\section*{Linear-parabolic constants for a charged oxidant at fixed oxide voltage}

\subsection*{The result and its conventions}

A planar oxide of thickness $x$ grows on germanium in a plasma. The coordinate $y$ runs through the oxide from its outer face, $y=0$, to the oxide/germanium interface, $y=x$. One mobile species of charge $ze$ supplies the growth; its concentration is $C(y)$ and its flux toward the interface is $J$, counted positive along $+y$. The magnitude of the potential difference across the oxide is $V$, and its polarity pushes the oxidant toward the interface. For a negative ion this means that the interface is at the higher potential. The reduced voltage is
\begin{equation}
v=\frac{|z|eV}{k_{\mathrm B}T}>0 .
\label{v}
\end{equation}

The premises shared by both derivations are:
\begin{itemize}
\item The field in the oxide is uniform, and $V$ keeps its value while $x$ grows.
\item The concentration just inside the outer face, $C(0)=C_0$, is fixed and does not depend on $V$ or $x$.
\item At each thickness the concentration profile is the steady one, so $J$ does not depend on $y$.
\item The interface consumes the oxidant by a first-order forward reaction, $J=k\,C(x)$, with a rate constant $k$ that does not depend on $V$.
\item Each unit volume of new oxide takes up $n_1$ oxidant particles, and no oxide is lost.
\end{itemize}

The last premise turns flux into growth rate, and the linear-parabolic law defines the constants $A$ and $B$:
\begin{equation}
\frac{dx}{dt}=\frac{J}{n_1}=\frac{B}{A+2x}.
\label{growth}
\end{equation}
Here $B$ is the parabolic constant and $B/A$ the linear constant. A subscript 0 on $A$ or $B$ marks the value at $V=0$. With $D$ the diffusion coefficient of the oxidant, the result to be derived is
\begin{equation}
\frac{B}{B_0}=\frac{v}{1-e^{-v}},\qquad
\frac{B/A}{B_0/A_0}=e^{v},
\label{result}
\end{equation}
with
\begin{equation}
B_0=\frac{2DC_0}{n_1},\qquad A_0=\frac{2D}{k}.
\label{zero}
\end{equation}

\subsection*{Route 1: integrating the drift-diffusion equation}

The potential energy of the oxidant falls linearly by $|z|eV$ across the film:
\begin{equation}
U(y)=-k_{\mathrm B}T\,v\,\frac{y}{x}.
\end{equation}
The force $-dU/dy=k_{\mathrm B}Tv/x$ produces a drift velocity equal to the force times the mobility per unit force. By the Einstein relation that mobility is $D/k_{\mathrm B}T$, so the drift velocity is $Dv/x$. Diffusion and drift together give
\begin{equation}
J=-D\frac{dC}{dy}+\frac{Dv}{x}\,C .
\label{dd}
\end{equation}

Multiplication by $e^{-vy/x}$ makes the right-hand side a single derivative, because the product rule gives
\begin{equation}
\frac{d}{dy}\left(C\,e^{-vy/x}\right)
=e^{-vy/x}\left(\frac{dC}{dy}-\frac{v}{x}C\right).
\end{equation}
Equation \eqref{dd} therefore becomes
\begin{equation}
J\,e^{-vy/x}=-D\,\frac{d}{dy}\left(C\,e^{-vy/x}\right).
\end{equation}
Since $J$ is constant in $y$, both sides can be integrated from $0$ to $x$:
\begin{equation}
J\,\frac{x\,(1-e^{-v})}{v}=D\left[C_0-C(x)\,e^{-v}\right].
\label{integrated}
\end{equation}

The interface reaction supplies $C(x)=J/k$. Insertion into \eqref{integrated} and division by $D$ give
\begin{equation}
C_0=J\left[\frac{x(1-e^{-v})}{Dv}+\frac{e^{-v}}{k}\right].
\label{series}
\end{equation}
The bracket is a sum of two resistances in series. The first belongs to transport and is proportional to $x$; the second belongs to the reaction and is independent of $x$.

Equation \eqref{growth} can be inverted to $n_1/J=(A+2x)/B$. From \eqref{series} the same quantity is
\begin{equation}
\frac{n_1}{J}=\frac{n_1}{C_0}\,\frac{e^{-v}}{k}
+\frac{n_1}{C_0}\,\frac{1-e^{-v}}{Dv}\,x .
\end{equation}
The two expressions agree at every $x$ when their constant terms and their slopes agree:
\begin{equation}
\frac{A}{B}=\frac{n_1e^{-v}}{kC_0},\qquad
\frac{2}{B}=\frac{n_1(1-e^{-v})}{DC_0v}.
\end{equation}
Hence
\begin{equation}
B=\frac{2DC_0}{n_1}\,\frac{v}{1-e^{-v}},\qquad
\frac{B}{A}=\frac{kC_0}{n_1}\,e^{v}.
\label{route1}
\end{equation}
As $v\to0$, $v/(1-e^{-v})\to1$ and $e^v\to1$, which gives \eqref{zero}. Division of \eqref{route1} by these zero-voltage values gives \eqref{result}.

\subsection*{Route 2: counting thermally activated hops}

The oxide is divided into $N$ steps of length $a=x/N$ by the planes $j=0,1,\dots,N$. Plane $0$ is the outer face and plane $N$ the interface. If $C_j$ is the concentration at plane $j$, that plane holds $aC_j$ oxidant particles per unit area.

Without a field, a particle hops to each neighbouring plane at the rate $w$. The net flux between adjacent planes is then
\begin{equation}
w\,a\,(C_j-C_{j+1})=w\,a^2\,\frac{C_j-C_{j+1}}{a},
\end{equation}
which identifies $D=wa^2$.

With the voltage applied, each forward hop lowers the energy by $k_{\mathrm B}Tu$, where $u=v/N$. Detailed balance requires the ratio of forward to backward rates to be $e^{u}$. An equal division of this factor between the two directions gives the rates $we^{u/2}$ and $we^{-u/2}$. The steady flux across each step is therefore
\begin{equation}
J=\frac{D}{a}\left(e^{u/2}C_j-e^{-u/2}C_{j+1}\right).
\label{hop}
\end{equation}

Solving for the concentration on the outer side of the step gives a recursion:
\begin{equation}
C_j=\frac{Ja}{D}\,e^{-u/2}+e^{-u}C_{j+1}.
\end{equation}
It is applied first with $j=0$, then to the $C_1$ that appears on the right, and so on up to the interface. Each application contributes one more factor $e^{-u}$. After $N$ applications, with $Nu=v$,
\begin{equation}
C_0=\frac{Ja}{D}\sum_{j=0}^{N-1}e^{-(j+1/2)u}+e^{-v}C_N .
\end{equation}

The sum is a finite geometric series:
\begin{equation}
\sum_{j=0}^{N-1}e^{-(j+1/2)u}
=e^{-u/2}\,\frac{1-e^{-Nu}}{1-e^{-u}}
=\frac{1-e^{-v}}{2\sinh(u/2)} .
\end{equation}
In the steady state the interface plane loses by reaction what it gains by hops, so $C_N=J/k$. With $a=x/N$,
\begin{equation}
C_0=J\left[\frac{x}{D}\,
\frac{1-e^{-v}}{2N\sinh(v/2N)}+\frac{e^{-v}}{k}\right].
\label{chain}
\end{equation}

The reaction term already has its final form for any number of steps. It carries $e^{-v}$ because the $N$ energy steps add up to the full drop. The transport term reaches its continuum form when $N\to\infty$ at fixed $x$, $D$ and $v$. Since $\sinh s/s\to1$ as $s\to0$,
\begin{equation}
\lim_{N\to\infty}2N\sinh\frac{v}{2N}=v .
\end{equation}
The hop result is then
\begin{equation}
J=\frac{C_0}{\displaystyle
\frac{x(1-e^{-v})}{Dv}+\frac{e^{-v}}{k}} .
\label{chainflux}
\end{equation}

To read off the growth constants, multiply numerator and denominator by $2Dv/(1-e^{-v})$ and divide by $n_1$:
\begin{equation}
\frac{dx}{dt}=
\frac{\displaystyle\frac{2DC_0}{n_1}\,\frac{v}{1-e^{-v}}}
{\displaystyle\frac{2D}{k}\,\frac{v}{e^{v}-1}+2x}.
\end{equation}
The step $e^{-v}/(1-e^{-v})=1/(e^v-1)$ has been used in the denominator. Comparison with \eqref{growth} gives
\begin{equation}
B=B_0\,\frac{v}{1-e^{-v}},\qquad
A=A_0\,\frac{v}{e^v-1}.
\label{A}
\end{equation}
Their quotient is $(B_0/A_0)e^v$, which completes the second derivation of \eqref{result}.

\subsection*{What each route assumes}

Both routes use the shared premises listed at the start. They differ in how they describe transport.

Route 1 treats the oxide as a continuum with a position-independent $D$. It takes the flux as the sum of diffusion and linear drift, and it fixes the drift mobility by the Einstein relation at temperature $T$.

Route 2 assumes equally spaced planes, nearest-neighbour hops and a common field-free hop rate. It replaces the Einstein relation by detailed balance at temperature $T$. Its continuum limit keeps $D=wa^2$ fixed while $a\to0$. The equal division of the field factor is not needed for that limit. If the forward and backward factors are $e^{\theta u}$ and $e^{-(1-\theta)u}$ with constant $\theta$, their difference replaces $2\sinh(u/2)$ in the sum, and this difference divided by $u$ also tends to 1.

At a finite hop length, \eqref{chain} contains $N=x/a$, which changes during growth. The coefficient of $x$ in the transport term then depends on thickness, so the continuum limit is part of the premises behind a constant $B$.

\subsection*{Why the two factors differ}

If the reaction is so slow that $J\to0$ at fixed $x$, \eqref{integrated} gives $C(x)=C_0e^v$. This is the Boltzmann concentration at the low-energy side of the film. The linear constant is proportional to that concentration and therefore receives the factor $e^v$.

If the reaction is so fast that $C(x)\to0$, the same equation gives
\begin{equation}
J=\frac{DC_0}{x}\,\frac{v}{1-e^{-v}} .
\end{equation}
The voltage now changes transport alone, and this factor belongs to $B$.

The inequality $e^s>1+s$ for $s\ne0$ orders the factors. With $s=-v$ it gives $v>1-e^{-v}$, and with $s=v$ it gives $v<e^v-1$. Therefore
\begin{equation}
1<\frac{v}{1-e^{-v}}<e^v\qquad(v>0).
\label{order}
\end{equation}
It also follows from \eqref{A} that $A<A_0$. The transport and reaction resistances are equal at $x=A/2$, so an aiding voltage moves this crossover to a thinner oxide.

At equal thickness the ratio of the growth rates with and without the voltage is
\begin{equation}
G(x)=\frac{A_0+2x}
{A_0e^{-v}+2x\,(1-e^{-v})/v}.
\label{G}
\end{equation}
At $x=0$ this is $e^v$, and for $x\to\infty$ it tends to $v/(1-e^{-v})$. For intermediate $x$ it lies between the two, because its reciprocal is a weighted mean of their reciprocals with the positive weights $A_0$ and $2x$.

For an opposing field the same algebra holds with $v$ replaced by $-v$. The factor on $B$ becomes $v/(e^v-1)$ and the factor on $B/A$ becomes $e^{-v}$.

\subsection*{Worked example: a model oxide on germanium}

The process temperature is 400 $^\circ$C. With the zero of the Celsius scale at 273.15 K, this is $T=$ 673.15 K. The oxide drop is 0.1 V. The oxidant is assumed to be singly charged, $|z|=$ 1. The thermal voltage $k_{\mathrm B}T/e$ is 58.0 mV, so \eqref{v} gives a reduced voltage of 1.72. The parabolic constant is multiplied by 2.10, the linear constant by 5.61, and $A$ by 0.374.

The same formulas at the same temperature give the following factors for other drops.

\begin{center}
\begin{tabular}{ccccc}
$V$ (V) & $v$ & $B/B_0$ & $(B/A)/(B_0/A_0)$ & $A/A_0$\\
\hline
0.02 & 0.345 & 1.18 & 1.41 & 0.837\\
0.05 & 0.862 & 1.49 & 2.37 & 0.630\\
0.20 & 3.45 & 3.56 & 31.4 & 0.113
\end{tabular}
\end{center}

To turn the factors into a thickness, the model assumes $A_0=$ 4 nm and $B_0=$ 0.2 nm$^2$/s. With the voltage applied these become $A=$ 1.50 nm and $B=$ 0.420 nm$^2$/s. Integration of \eqref{growth} from zero thickness gives $x^2+Ax=Bt$, whose positive root is
\begin{equation}
x(t)=\frac{A}{2}\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right).
\end{equation}
After 600 s the model oxide is 9.14 nm thick without the voltage and 15.1 nm thick with it. At a common thickness of 5 nm, \eqref{G} gives a growth-rate ratio of 2.55, which lies between the factors on $B$ and $B/A$.

The linear constant $B/A$ rises more steeply with the oxide drop than the parabolic constant $B$, as the figure shows for $|z|=$ 1 at 673.15 K, with each constant divided by its zero-voltage value. On the logarithmic scale the factor on $B/A$ is a straight line, while the factor on $B$ bends away below it. The growth-rate ratio $G$, drawn for $x=$ 5 nm and $A_0=$ 4 nm, runs between them.

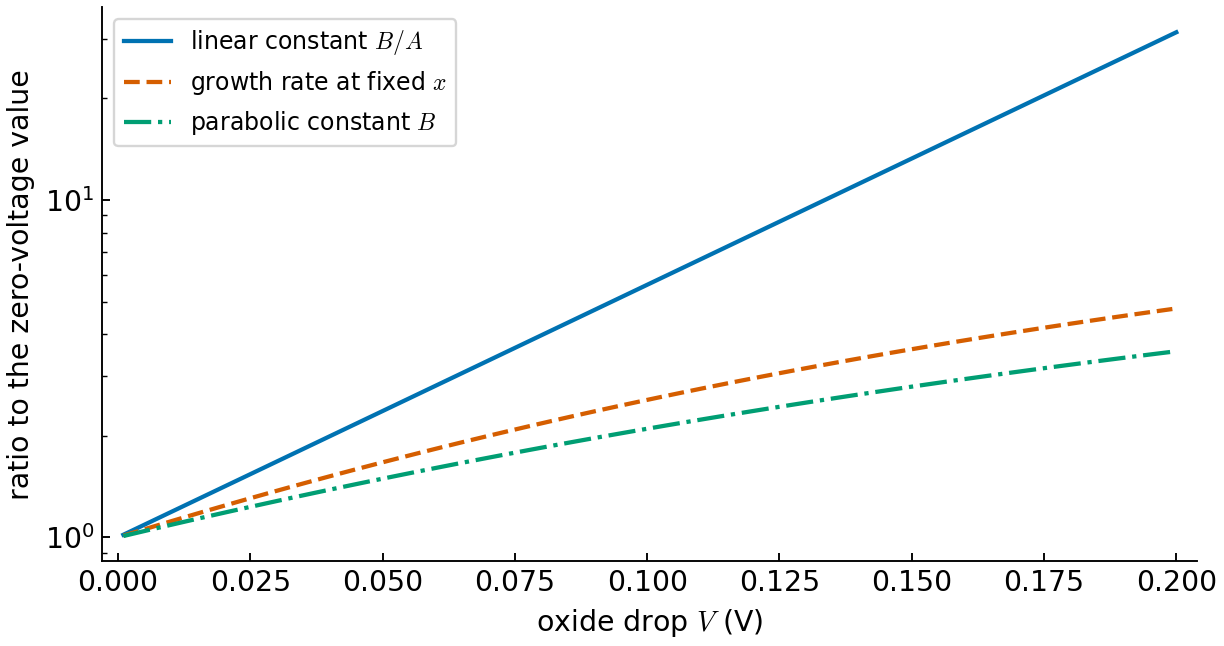

\subsection*{Fixed voltage versus fixed field}

If the field $\mathcal E$ is held instead of the voltage, then $v=qx$ with $q=|z|e\mathcal E/k_{\mathrm B}T$. Equation \eqref{chainflux} becomes
\begin{equation}
\frac{dx}{dt}=\frac{C_0/n_1}{\displaystyle
\frac{1}{Dq}+\left(\frac1k-\frac1{Dq}\right)e^{-qx}} .
\end{equation}
For large $x$ this rate tends to the nonzero value $DqC_0/n_1$, whereas $B/(A+2x)$ with constant $A$ and $B$ tends to zero. Constant linear-parabolic coefficients therefore rest on fixed voltage, not on fixed field.

\subsection*{Exercise: a consistency check on fitted constants}

\textbf{Problem.} Two growth runs at the temperature above differ in their oxide drop: one has zero drop, the other an unknown aiding drop. A made-up fit gives a ratio $r=$ 3 for their linear constants. Find the drop for $|z|=1$ and the ratio of parabolic constants that the model requires.

\textbf{Solution.} From $r=e^v$ follows $v=\ln r$, so the drop is
\begin{equation}
V=\frac{k_{\mathrm B}T}{e}\ln r .
\end{equation}
Its value is 63.7 mV. Substitution of $v=\ln r$ into the factor on $B$ eliminates the voltage:
\begin{equation}
\frac{B}{B_0}=\frac{r\ln r}{r-1}.
\end{equation}
The required ratio is 1.65. 